# Plastic strain and dissipation in a thermally cycled metal film

A metal film bonded to a thick substrate is strained whenever the temperature changes, because the two materials expand differently. For an elastic-perfectly plastic film cycled over a temperature range $\Delta T$, the settled cycle has the in-plane plastic strain range

$$e=\Delta\alpha\,\Delta T-\frac{2Y}{M}\qquad\text{if this is positive,}$$

and the film dissipates, per unit volume and per full cycle,

$$D=4Ye .$$

If $\Delta T\le 2Y/(M\Delta\alpha)$, the film shakes down: after at most one plastic ramp it cycles elastically, and $e=D=0$. Here $M$ is the biaxial modulus, $Y$ the yield stress and $\Delta\alpha$ the expansion mismatch. The example is a silver film on sapphire.

## Setup and conventions

Tensile stress and extension are positive. The temperature runs from the cold end $T_1$ to the hot end $T_2=T_1+\Delta T$ and back, monotonically on each ramp. One cycle is one heating ramp plus one cooling ramp.

Both derivations use these premises:

- Strains are small, and the region considered is far from the film edges.
- The film does not alter the in-plane strain of the substrate, which is its free thermal expansion.
- The stress is equal in all in-plane directions, with value $\sigma$, and the stress normal to the film is zero.
- The plastic strain is equal in all in-plane directions, with value $p$.
- $M$, $Y$ and $\Delta\alpha=\alpha_f-\alpha_s>0$ do not depend on temperature. The subscripts denote film and substrate.
- The film does not harden, its response does not depend on rate, and it stores no energy in defects.

Let $m$ be the in-plane strain that the film must accommodate elastically or plastically, that is, its total strain minus its free thermal strain. With $m_c$ its value at the cold end,

$$m(T)=m_c-\Delta\alpha\,(T-T_1).$$

The constant $m_c$ contains any strain left from deposition. Heating lowers $m$ and drives the film towards compression. The elastic strain is $m-p$, so

$$\sigma=M(m-p).$$

Two abbreviations are useful:

$$R=\Delta\alpha\,\Delta T,\qquad r=\frac{Y}{M}.$$

$R$ is the range of the imposed strain and $r$ is the elastic strain at yield. In these terms the claim is $e=R-2r$.

### The biaxial modulus of a (111) silver film

Take a cubic film whose normal $\mathbf n$ lies along [111]. Let its elastic in-plane strain be $\varepsilon$ and its elastic normal strain $\varepsilon+d$. The strain tensor is then $\varepsilon\,\mathbf 1+d\,\mathbf n\mathbf n$. In the cube axes each diagonal component is $\varepsilon+d/3$ and each off-diagonal component is $d/3$.

With $K=C_{11}+2C_{12}$, each diagonal stress component is $K(\varepsilon+d/3)$ and each off-diagonal one is $2C_{44}d/3$. The normal stress is the diagonal component plus twice the off-diagonal one. Setting it to zero gives

$$K\left(\varepsilon+\frac d3\right)+\frac{4C_{44}d}{3}=0,\qquad d=-\frac{3K\varepsilon}{K+4C_{44}}.$$

The in-plane stress is the diagonal component minus the off-diagonal one. By the condition just found it equals $-2C_{44}d$. Hence

$$M=\frac{\sigma}{\varepsilon}=\frac{6C_{44}\,(C_{11}+2C_{12})}{C_{11}+2C_{12}+4C_{44}} .$$

## Route 1: follow the stress around the cycle

This route starts from a yield condition and a flow rule:

- The stress obeys $|\sigma|\le Y$.
- If $|\sigma|<Y$, then $dp=0$.
- If $|\sigma|=Y$, plastic flow may occur, and $dp$ has the sign of $\sigma$.

While the film is elastic, $d\sigma=M\,dm=-M\Delta\alpha\,dT$. While it flows, $\sigma$ stays constant, and $\sigma=M(m-p)$ then requires $dp=dm$.

### The temperature range is large: $R>2r$

Start at the cold end with any permitted stress $\sigma_c$. On heating, the film reaches $-Y$ after the stress has fallen by $\sigma_c+Y$. This fall is at most $2Y$. A fully elastic ramp would lower the stress by $MR>2Y$, so the film yields in compression before the hot end. It arrives there with $\sigma=-Y$, whatever $\sigma_c$ was.

Cooling now raises the stress elastically from $-Y$ to $+Y$. This takes the temperature interval

$$\Delta T_e=\frac{2Y}{M\Delta\alpha}.$$

Since $\Delta T>\Delta T_e$, the film yields in tension and reaches the cold end with $\sigma=+Y$. The next heating ramp repeats this with the opposite sign: an elastic interval $\Delta T_e$, then flow at $-Y$. The stress cycle is therefore periodic from the first arrival at the hot end onwards.

During the plastic part of cooling $dp=dm$, so the plastic strain grows by

$$e=\Delta\alpha\,(\Delta T-\Delta T_e)=\Delta\alpha\,\Delta T-\frac{2Y}{M}.$$

During the plastic part of heating it falls by the same amount. The plastic strain closes on itself, with range $e$.

### The dissipation as a loop area

The plastic work per unit volume is $2\sigma\,dp$: each of the two in-plane directions contributes $\sigma\,dp$, and the normal direction contributes nothing because its stress is zero. No energy is stored in defects, so this work is the dissipation. From $p=m-\sigma/M$,

$$D=\oint 2\sigma\,dp=\oint 2\sigma\,dm-\frac{2}{M}\oint\sigma\,d\sigma=-2\Delta\alpha\oint\sigma\,dT .$$

The integral of $\sigma\,d\sigma$ vanishes because the stress returns to its starting value. The dissipation is thus $2\Delta\alpha$ times the area of the loop in the stress-temperature plane.

On heating, let $x=T-T_1$. The stress is $Y-M\Delta\alpha\,x$ up to $x=\Delta T_e$, and $-Y$ afterwards. The elastic part runs linearly from $+Y$ to $-Y$ and integrates to zero, so

$$\int_{\text{heating}}\sigma\,dT=-Y(\Delta T-\Delta T_e).$$

On cooling, the elastic part again integrates to zero. The plastic part has $\sigma=+Y$ and decreasing temperature, so

$$\int_{\text{cooling}}\sigma\,dT=-Y(\Delta T-\Delta T_e).$$

Adding the two ramps gives

$$D=4Y\Delta\alpha\,(\Delta T-\Delta T_e)=4Ye .$$

The factor 4 is two in-plane directions times two plastic ramps.

### The temperature range is small: $R\le2r$

If the first heating ramp does not produce flow, cooling retraces it and the cycle is elastic from the start. If it does produce flow, the film reaches the hot end at $-Y$. Cooling then raises the stress to $MR-Y$, which is at most $+Y$. No tensile flow occurs, and the next heating ramp returns the stress to $-Y$ just at the hot end. The film has shaken down: $p$ no longer changes, and $D=0$.

## Route 2: minimise energy plus dissipation

This route postulates neither a yield condition nor a flow rule. It starts from an energy, a price for plastic strain and a minimum principle.

### The function to minimise

The elastic energy per unit volume is the work of stretching both in-plane directions, $\int 2M\varepsilon\,d\varepsilon=M\varepsilon^2$. With elastic strain $m-p$ it is $M(m-p)^2$.

For the price, let plastic flow conserve volume. A change $\Delta p$ in the plane then comes with $-2\Delta p$ along the normal. The von Mises equivalent strain of this change is

$$\sqrt{\tfrac23\left[(\Delta p)^2+(\Delta p)^2+(2\Delta p)^2\right]}=2|\Delta p| .$$

Let the film dissipate the energy $Y$ per unit volume and per unit equivalent plastic strain. The price is then $2Y|\Delta p|$.

The minimum principle says that, when the imposed strain takes a new value $m$, the plastic strain moves from its old value $p_0$ to the value $p$ that minimises

$$F(p)=M(m-p)^2+2Y|p-p_0| .$$

### The minimiser

$F$ is strictly convex, so it has one minimum. There are three cases:

- For $p>p_0$, $F'(p)=-2M(m-p)+2Y$ vanishes at $p=m-r$. This is the minimum if $m-r>p_0$.
- For $p<p_0$, $F'(p)=-2M(m-p)-2Y$ vanishes at $p=m+r$. This is the minimum if $m+r<p_0$.
- Otherwise the minimum lies at the kink, $p=p_0$.

The new plastic strain is therefore the point of the window $[m-r,\,m+r]$ nearest to $p_0$. The imposed strain carries a window of width $2r$ along the strain axis, and the window pushes $p$ when one of its edges reaches it. The yield condition $|\sigma|=M|m-p|\le Y$ is now a result.

### The result does not depend on the step size

Divide a heating ramp into steps with decreasing values $m_1\ge m_2\ge\dots\ge m_N$, and start with $p_0$ inside the window of the cold end. The lower edge moves away from $p$, so only the upper edge can push:

$$p_k=\min(p_{k-1},\,m_k+r).$$

Applying this repeatedly gives $p_N=\min(p_0,\,m_N+r)$, because $m_N$ is the smallest of the $m_k$. One large step gives the same end point as many small ones. All changes of $p$ on the ramp have the same sign, so the summed price is also the same. On cooling, the corresponding result is $p_N=\max(p_0,\,m_N-r)$.

### The cycle as a map

The hot end has $m_h=m_c-R$. If $p_c$ is the plastic strain at the cold end before a cycle, the two ramps give

$$p_h=\min(p_c,\,m_c-R+r),\qquad p_c'=\max(p_h,\,m_c-r).$$

**Separate windows, $R>2r$.** The upper edge of the hot window, $m_c-R+r$, lies below the lower edge of the cold window, $m_c-r$. No value of $p$ fits both. Since $p_c\ge m_c-r$, heating pushes the plastic strain to $p_h=m_c-R+r$, and cooling pushes it to $p_c'=m_c-r$. The gap between the windows is the plastic strain range:

$$e=p_c'-p_h=R-2r=\Delta\alpha\,\Delta T-\frac{2Y}{M}.$$

In the settled cycle each ramp crosses this gap once and costs $2Ye$. Two ramps give $D=4Ye$.

**Overlapping windows, $R\le2r$.** Now $m_c-R+r\ge m_c-r$. Both arguments of the minimum that defines $p_h$ are at least $m_c-r$, so cooling leaves $p_h$ unchanged. The next heating ramp leaves it unchanged too, since $p_h\le m_c-R+r$. The plastic strain rests in the overlap, and the dissipation is zero.

## What each route assumes

Both routes use the premises of the setup. Beyond these they differ:

| | Route 1 | Route 2 |
|---|---|---|
| Starting point | yield condition and sign of flow | elastic energy, price of plastic strain, minimum principle |
| Yield condition | postulated | derived |
| Plastic strain along the normal | not needed, since the normal stress is zero | fixed by volume conservation |
| Dissipation | area of the stress-temperature loop | sum of the prices paid |
| Origin of the threshold | elastic interval $\Delta T_e$ fills the ramp | hot and cold windows touch |

Either route can be adapted to unequal yield stresses, $Y_t$ in tension and $Y_c$ in compression. In Route 1 the elastic part of each ramp spans the stress $Y_t+Y_c$. In Route 2 the price becomes $2Y_t\Delta p$ for positive and $2Y_c|\Delta p|$ for negative changes, and the window becomes $[m-Y_t/M,\,m+Y_c/M]$. Both give

$$e=\Delta\alpha\,\Delta T-\frac{Y_t+Y_c}{M},\qquad D=2(Y_t+Y_c)\,e\qquad(e>0).$$

## Numbers for silver on sapphire

Consider a (111) silver film of thickness 500 nm, cycled between 300 K and 500 K. The compiled room-temperature elastic constants of silver are $C_{11}=$ 123.99 GPa, $C_{12}=$ 93.67 GPa and $C_{44}=$ 46.12 GPa (Blaschke). They give $M=$ 174 GPa. The compiled expansion coefficient of silver at 293 K is 18.9 ppm/K (Kaye and Laby Online). The model keeps these values over the whole cycle.

Two parameters are assumed: an in-plane expansion coefficient of 5 ppm/K for the sapphire and a yield stress of 100 MPa for the film. The results below belong to this model.

The mismatch is $\Delta\alpha=$ 13.9 ppm/K, and the imposed strain range is $R=$ 0.278 %. The elastic part takes up $2Y/M=$ 0.115 %, which leaves

- a plastic strain range $e=$ 0.163 %,
- a dissipation $D=$ 0.652 J/cm³ per cycle,
- a dissipation per film area of 0.326 J/m² per cycle.

The settled loop has four corners. Plastic strain is counted from its value at the cold end.

| Corner | $T$ (K) | $\sigma$ (MPa) | plastic strain (%) |
|---|---|---|---|
| cold end | 300 | +100 | 0 |
| flow starts on heating | 383 | −100 | 0 |
| hot end | 500 | −100 | −0.163 |
| flow starts on cooling | 417 | +100 | −0.163 |

### A cycle that shakes down

The threshold is $\Delta T_e=$ 82.8 K. Let the same film be free of stress at 300 K and cycle between 300 K and 360 K, a range below the threshold. The first heating ramp would take an elastic film to −145 MPa, so the film yields. It acquires a plastic strain of magnitude $\Delta\alpha\,\Delta T-Y/M=$ 0.0258 %. On cooling the stress rises to $M\Delta\alpha\,\Delta T-Y=$ 44.9 MPa, which is below $Y$. From then on the film cycles elastically between −100 MPa and this value.

The plot below shows the settled stress cycle between 300 K and 500 K for $Y=$ 100 MPa, together with the two end points of the elastic cycle between 300 K and 360 K. In the larger cycle, heating and cooling follow different branches, and the area between them is proportional to the dissipation. The smaller cycle runs back and forth along the straight line between its end points and encloses no area.

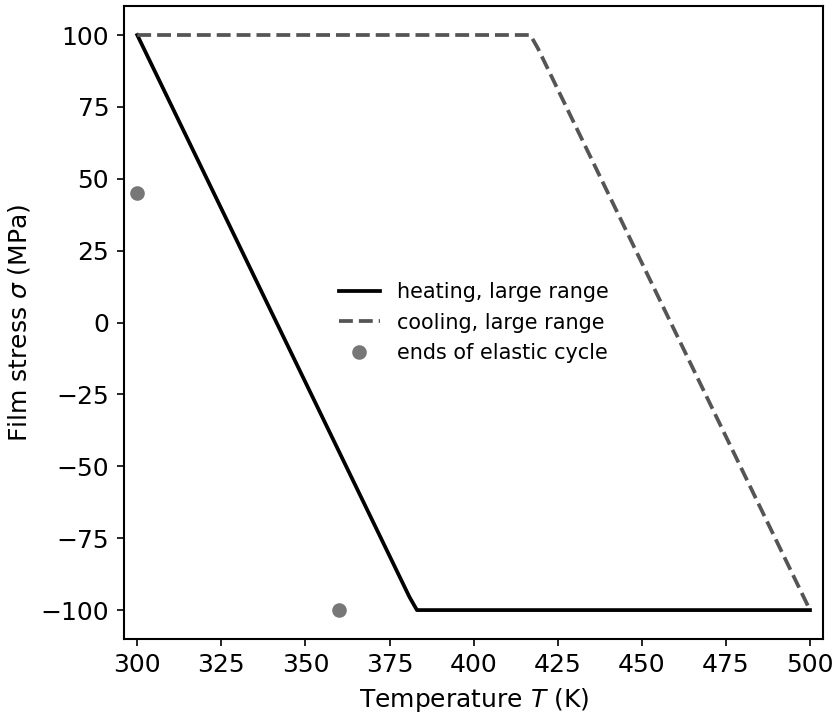

### The yield stress that dissipates most

At fixed $R$ and $M$, the dissipation $D=4Y(R-2Y/M)$ vanishes at $Y=0$, where flow costs nothing, and at $Y=MR/2$, where flow stops. Setting $dD/dY=4R-16Y/M$ to zero gives the maximum in between:

$$Y^*=\frac{MR}{4},\qquad D^*=\frac{MR^2}{2}.$$

For the cycle between 300 K and 500 K, $Y^*=$ 121 MPa and $D^*=$ 0.671 J/cm³. The assumed yield stress lies below $Y^*$. A small increase in $Y$ would therefore reduce the plastic strain range and still raise the dissipation.